\section*{Exchange-bias amplification in a synthetic antiferromagnet}

\subsection*{Problem}

The reference stack of a magnetic tunnel junction is IrMn/CoFe/Ir/CoFeB. Layer 1 (CoFe) is exchange biased by IrMn, and layer 2 (CoFeB) is coupled antiferromagnetically to layer 1 through Ir. The thicknesses are $t_1=2$ nm and $t_2=1.5$ nm. The following parameters are assumed for a model of this stack:
\begin{itemize}
\item magnetizations $M_1=1500$ kA/m and $M_2=1000$ kA/m;
\item bias energy per area $J_b=0.1$ mJ/m$^2$;
\item coupling energy per area $J=2$ mJ/m$^2$;
\item uniaxial anisotropy energy per area $\kappa=0.005$ mJ/m$^2$ in each layer, with its easy axis along the bias.
\end{itemize}

The loop shift is the midpoint between the two fields at which the two antiparallel states lose stability. For layer 1 alone, the two states are those along and against the bias.

(a) Find the shift of layer 1 alone, and the shift and gain of the rigid composite.

(b) Find the coupling below which the antiparallel states cant at the centre of the rigid loop.

(c) Find the shift at the stated $J$.

\subsection*{Model}

Each layer is a single in-plane macrospin with moment per area $m_i=M_it_i$, at angle $\theta_i$ to the bias direction. The field $H$ is positive along the bias, and the IrMn order stays fixed. The energy per area is
\begin{equation}
\begin{aligned}
E={}&-J_b\cos\theta_1-\mu_0H(m_1\cos\theta_1+m_2\cos\theta_2)\\
&+J\cos(\theta_1-\theta_2)+\kappa(\sin^2\theta_1+\sin^2\theta_2),
\end{aligned}
\end{equation}
where $J>0$ favours antiparallel moments. The data give $m_1=3$ mA and $m_2=1.50$ mA.

\subsection*{(a) Rigid composite}

In the rigid limit $J\to\infty$, $\theta_2=\theta_1+\pi$. The energy becomes
\begin{equation}
E=-F\cos\theta_1+2\kappa\sin^2\theta_1-J,\qquad F=J_b+\mu_0H(m_1-m_2).
\end{equation}
Its second derivative is $F+4\kappa$ at $\theta_1=0$ and $-F+4\kappa$ at $\theta_1=\pi$. The two states therefore lose stability at $F=-4\kappa$ and $F=+4\kappa$. Since $F$ is linear in $H$, the midpoint lies at $F=0$:
\begin{equation}
H_s=-\frac{J_b}{\mu_0(m_1-m_2)},\qquad |H_s|=\frac{J_b}{\mu_0|m_1-m_2|}.
\end{equation}
The shift opposes the bias for $m_1>m_2$ and points along it for $m_1<m_2$.

For layer 1 alone, the same steps with $F=J_b+\mu_0Hm_1$ and anisotropy $\kappa$ give $H_1=-J_b/(\mu_0m_1)$. The gain is
\begin{equation}
\left|\frac{H_s}{H_1}\right|=\frac{m_1}{|m_1-m_2|}=2.
\end{equation}
With $1\ \mathrm{mJ\,m^{-2}/mA}=1\ \mathrm{T}$, the shifts are
\begin{equation}
\begin{aligned}
\mu_0H_1&=-\frac{0.1\ \mathrm{mJ/m^2}}{3\ \mathrm{mA}}=-33.3\ \mathrm{mT},\\
\mu_0H_s&=-\frac{0.1\ \mathrm{mJ/m^2}}{(3-1.50)\ \mathrm{mA}}=-66.7\ \mathrm{mT}.
\end{aligned}
\end{equation}

\subsection*{(b) Onset of canting at the loop centre}

At finite $J$, let the angles vary independently. Call the state $(\theta_1,\theta_2)=(0,\pi)$ A and the state $(\pi,0)$ B. Both are stationary, because every first derivative of $E$ contains only sines that vanish there. With $a=J_b+\mu_0Hm_1$ and $b=\mu_0Hm_2$, the determinants of the second derivatives are
\begin{equation}
\begin{aligned}
D_A&=(J+2\kappa+a)(J+2\kappa-b)-J^2,\\
D_B&=(J+2\kappa-a)(J+2\kappa+b)-J^2.
\end{aligned}
\end{equation}
At $H=H_s$, $a=b=-q$ with $q=J_bm_2/(m_1-m_2)$. Both determinants then equal
\begin{equation}
D=4\kappa J+4\kappa^2-q^2.
\end{equation}
The diagonal second derivatives are $J+2\kappa\pm q$. Their sum is positive, and $D>0$ makes their product positive, so both are positive. Hence $D>0$ ensures stability. For $|q|>2\kappa$ this requires
\begin{equation}
J>J_{\min}=\frac{q^2-4\kappa^2}{4\kappa}.
\end{equation}
Here $q=0.100$ mJ/m$^2$, so
\begin{equation}
J_{\min}=0.495\ \mathrm{mJ/m^2}.
\end{equation}
At $J=J_{\min}$, state A has a deviation of zero second-order energy that obeys $(J+2\kappa-q)\,\delta\theta_1=J\,\delta\theta_2$. Since $q\neq2\kappa$, the two deviations differ, so the moments cant. For state B, $q$ changes sign, and the deviations differ because $q\neq-2\kappa$. The assumed $J$ exceeds $J_{\min}$, so both antiparallel states are stable at $H_s$.

\subsection*{(c) Shift at the stated coupling}

As functions of $H$, $D_A$ and $D_B$ are downward parabolas, since each has the quadratic term $-m_1m_2(\mu_0H)^2$. Both are positive at $H_s$, so each has one root on either side. State A loses stability at the lower root of $D_A$ as $H$ falls, and state B at the upper root of $D_B$ as $H$ rises:
\begin{equation}
\mu_0H_A=-75.3\ \mathrm{mT},\qquad \mu_0H_B=-55.2\ \mathrm{mT}.
\end{equation}
The loop shift is their midpoint:
\begin{equation}
\frac{\mu_0(H_A+H_B)}{2}=-65.2\ \mathrm{mT}.
\end{equation}
Its magnitude is 2.2\,\% below the rigid value. In this model, finite coupling thus reduces the gain from 2 to 1.96.

The reduction of the gain by finite coupling is plotted against $J$ for $J>J_{\min}$, with $m_1=3$ mA, $m_2=1.50$ mA, $J_b=0.1$ mJ/m$^2$ and $\kappa=0.005$ mJ/m$^2$ held fixed. The gain approaches the rigid value at strong coupling and also close to $J_{\min}$, with a shallow minimum in between. The stated $J$ lies on the rising side of this minimum.

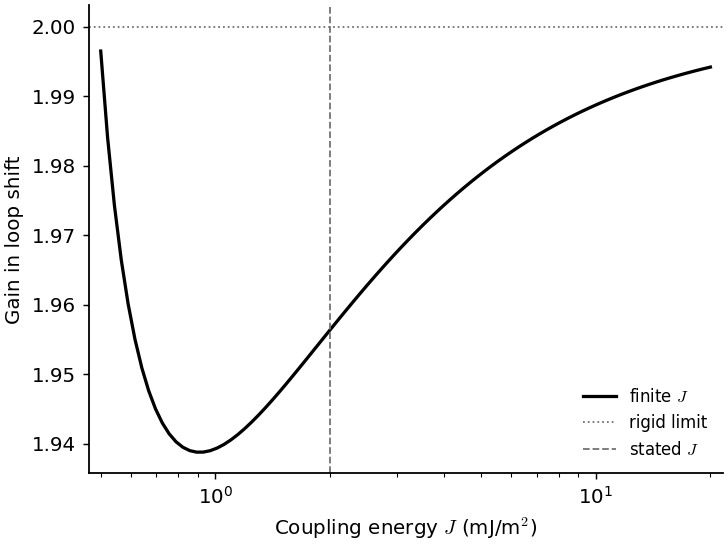

